# Threshold voltage for electrochemical hydrogen recovery from lithography exhaust

An electrochemical hydrogen pump oxidises hydrogen at a feed electrode, carries protons through a membrane and re-forms hydrogen at a product electrode. Here the feed is a model exhaust stream from an extreme-ultraviolet lithography tool: hydrogen mixed with nitrogen, which does not react or cross the membrane.

## Result and conventions

The feed has hydrogen mole fraction $y$, with $0<y<1$, and total pressure $P$. The product side has uniform hydrogen partial pressure $p$. The recovery $R$, with $0<R<1$, is the fraction of the feed hydrogen that has crossed by the feed outlet. $R_g$ is the gas constant and $F$ the Faraday constant.

The voltage $V$ is the potential of the feed electrode minus that of the product electrode. The current density $i$ is positive when hydrogen moves from feed to product; two electrons pass per molecule.

For positive current all the way to the feed outlet, the voltage must satisfy

$$V>V_R=\frac{R_gT}{2F}\ln\frac{p\,(1-yR)}{P\,y\,(1-R)} .$$

$V_R$ is a lower limit that a finite electrode must exceed. If $V_R$ is negative, the pressure difference can drive the transfer unaided.

Both derivations use these premises:

- The gases are ideal, and $T$ and $P$ are uniform.
- The feed moves in plug flow: its composition is uniform across the channel, and there is no mixing along it.
- Hydrogen alone crosses, and all of the current serves its transfer.
- Each electrode is an equipotential, and current passes straight through the membrane.

## Derivation 1: rate balance along the channel

**Step 1: composition.** Follow one mole of feed. When a fraction $r$ of its hydrogen has crossed, $y(1-r)$ moles of hydrogen remain in a total of $1-yr$ moles. The hydrogen partial pressure is therefore

$$P_H(r)=P\,\frac{y(1-r)}{1-yr},\qquad
\frac{dP_H}{dr}=-P\,\frac{y(1-y)}{(1-yr)^2}<0 .$$

**Step 2: electrode rates.** Let $\phi_f$ and $\phi_p$ be the potentials of the feed and product electrodes, each relative to the adjacent electrolyte, and let $f=F/(R_gT)$. Assume mass-action kinetics with the same rate constants $k,k'$ and transfer coefficient $\alpha$ at both electrodes, where $0<\alpha<1$:

$$\frac{i}{2F}=kP_He^{2\alpha f\phi_f}-k'e^{-2(1-\alpha)f\phi_f},$$

$$\frac{i}{2F}=k'e^{-2(1-\alpha)f\phi_p}-kp\,e^{2\alpha f\phi_p}.$$

With a membrane resistance $\rho\ge 0$ for unit area, the voltage is

$$V=\phi_f-\phi_p+\rho i .$$

**Step 3: sign of the current.** At the feed electrode, $i>0$ requires the first term to exceed the second, so

$$\phi_f>\frac{1}{2f}\ln\frac{k'}{kP_H}.$$

At the product electrode, $i>0$ requires

$$\phi_p<\frac{1}{2f}\ln\frac{k'}{kp}.$$

Subtraction removes the rate constants. Since $\rho i\ge0$,

$$V>E(r)=\frac{1}{2f}\ln\frac{p}{P_H(r)}
=\frac{R_gT}{2F}\ln\frac{p(1-yr)}{Py(1-r)} .$$

For $i=0$ the inequalities become equalities, and for $i<0$ they reverse. The current is thus positive at a given point exactly when $V>E(r)$ there.

**Step 4: the controlling point.** Since $P_H$ falls along the channel, $E$ rises:

$$\frac{dE}{dr}=\frac{R_gT}{2F}\,\frac{1-y}{(1-r)(1-yr)}>0 .$$

Both electrodes are equipotentials, so one value of $V$ must exceed every $E(r)$ from $r=0$ to $r=R$. The largest is $E(R)=V_R$, which gives the result.

**Step 5: why the limit is not reached.** Let $N$ be the total molar feed flow. Charge balance over an electrode area $dA$ gives $2FyN\,dr=i\,dA$, so

$$A=2FyN\int_0^R\frac{dr}{i(r)} .$$

If $V>V_R$, the current density is continuous and positive over the whole interval, and $A$ is finite. The rate equations make $V$ a smooth, strictly increasing function of $i$, with a finite positive slope at $i=0$. If $V=V_R$, then $i$ vanishes in proportion to $V_R-E(r)$, hence to $R-r$, near the outlet. The integral diverges, so this voltage would require infinite area.

## Derivation 2: free energy of a feed parcel

This derivation uses no electrode rate law. It compares the free energy of a whole gas parcel with the electrical work supplied to it.

**Step 1: free-energy change.** Take one mole of feed together with the hydrogen it has delivered to the product side. At transfer fraction $r$, the parts of the Gibbs energy that depend on pressure and composition are, with $P^\circ$ the standard pressure,

$$\begin{aligned}
\frac{G}{R_gT}={}&y(1-r)\ln\frac{Py(1-r)}{P^\circ(1-yr)}
+(1-y)\ln\frac{P(1-y)}{P^\circ(1-yr)}\\
&+yr\ln\frac{p}{P^\circ}+\text{constant}.
\end{aligned}$$

The standard chemical potentials enter the constant because the total amounts of hydrogen and nitrogen do not change. Subtracting the value at $r=0$ and collecting logarithms gives

$$\frac{W(r)}{R_gT}=yr\ln\frac{p}{Py}+y(1-r)\ln(1-r)-(1-yr)\ln(1-yr),$$

where $W(r)=G(r)-G(0)$ is the reversible work per mole of feed.

**Step 2: work at fixed voltage.** Transferring a further $y\,dr$ moles takes charge $2Fy\,dr$, and the supply does work $2FVy\,dr$. At constant temperature and constant pressure on each side, the second law requires $dG\le 2FVy\,dr$. A positive current at a finite rate dissipates free energy, which makes the inequality strict. Define

$$\Omega(r)=W(r)-2FVyr .$$

Forward transfer must therefore lower $\Omega$ at every point up to the outlet.

**Step 3: slope and curvature.** Differentiating $W$, the terms $-y$ and $+y$ from the two products cancel:

$$\frac{dW}{dr}=yR_gT\ln\frac{p(1-yr)}{Py(1-r)},$$

$$\frac{d^2W}{dr^2}=\frac{y(1-y)R_gT}{(1-r)(1-yr)}>0 .$$

The term $2FVyr$ is linear, so $\Omega$ is convex too, and its slope is greatest at $r=R$. The slope is negative throughout the interval if and only if

$$2FVy>\left.\frac{dW}{dr}\right|_{r=R}.$$

Division by $2Fy$ gives $V>V_R$, the same result.

**Step 4: recovery limit at a set voltage.** The minimum of $\Omega$ marks where forward transfer stops. Setting its slope to zero, with $q=e^{2FV/(R_gT)}$, gives

$$r_*=\frac{qPy-p}{y(qP-p)}\qquad\text{for } qPy>p .$$

A pump at voltage $V$ can reach recoveries below $r_*$ with positive current throughout.

## Worked case and high-recovery limit

Let $T=$ 350 K, $P=$ 100 kPa, $p=$ 120 kPa and $y=$ 0.4. The table compares the threshold $V_R$ with the mean reversible voltage $\bar V=W(R)/(2FyR)$.

| Recovery $R$ | Outlet hydrogen, mol % | $V_R$, mV | $\bar V$, mV |
|---:|---:|---:|---:|
| 0.95 | 3.23 | 54.5 | 26.0 |
| 0.99 | 0.662 | 78.4 | 27.5 |
| 0.999 | 0.0666 | 113 | 28.0 |

For $R=$ 0.95, the electrical energy must exceed $2FV_R=$ 10.5 kJ per mole of recovered hydrogen. At a set voltage of 80 mV, the recovery limit is $r_*=$ 0.9910.

As $R\to1$,

$$V_R-\frac{R_gT}{2F}\ln\frac{1}{1-R}\;\longrightarrow\;
\frac{R_gT}{2F}\ln\frac{p(1-y)}{Py}.$$

The threshold therefore diverges logarithmically. In this limit, each tenfold reduction of the unrecovered fraction $1-R$ adds $(R_gT/2F)\ln 10=$ 34.7 mV.

The mean reversible voltage stays finite:

$$\bar V\;\longrightarrow\;\frac{R_gT}{2F}\left[\ln\frac{p}{Py}-\frac{1-y}{y}\ln(1-y)\right],$$

which is 28.1 mV here. $V_R$ diverges because the hydrogen partial pressure at the outlet, $P_H(R)$, tends to zero. Since one voltage above $V_R$ is applied to all of the hydrogen, the electrical energy per mole recovered diverges too.

Voltage is plotted against the unrecovered fraction $1-R$, on a logarithmic axis, for the threshold $V_R$ and the mean reversible voltage $\bar V$, with $T=$ 350 K, $P=$ 100 kPa, $p=$ 120 kPa and $y=$ 0.4 held fixed. Toward small $1-R$, $V_R$ climbs along a nearly straight line while $\bar V$ levels off, so the gap between them keeps widening.

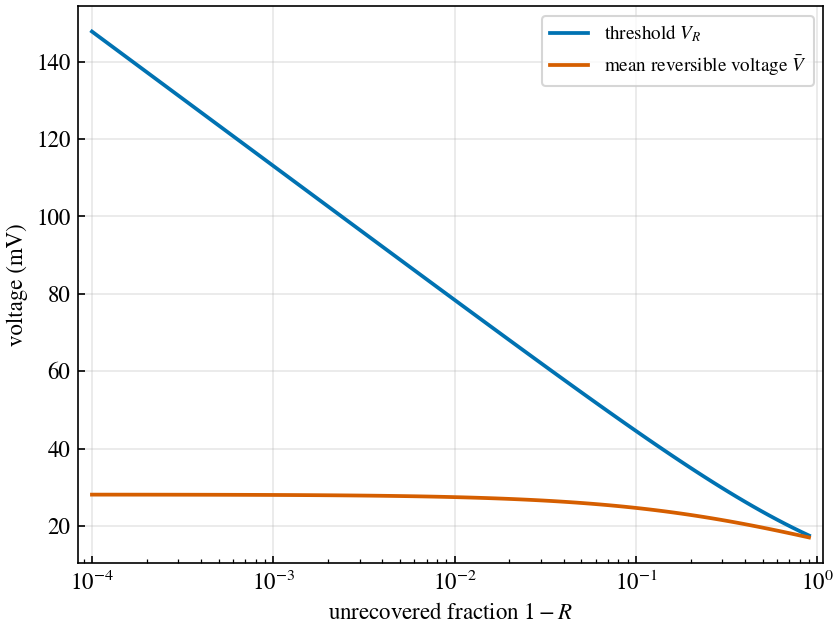

## What each route assumes

**Derivation 1** adds a kinetic model to the common premises: mass-action rates, equal rate constants at the two electrodes, and exponents whose magnitudes sum to $2f$. It takes the gas at each electrode to have the local channel composition. In return, it gives the required area and shows that every voltage above $V_R$ works with a finite electrode.

Its condition is local, so it also covers co-flow with an inert sweep gas at constant total product pressure. Hydrogen entering the sweep raises the product partial pressure toward the feed outlet. $E$ still rises along the channel, and $p$ in the result becomes the product-side partial pressure at that outlet.

**Derivation 2** adds the second law and the ideal-gas free energy of mixing. It needs no rate constants, transfer coefficient or membrane resistance, because any dissipation has the same sign. It fixes the permitted direction of transfer but not its speed. To conclude that a voltage above $V_R$ suffices with finite area, it needs the further premise that the current density stays above some positive value wherever the driving force does.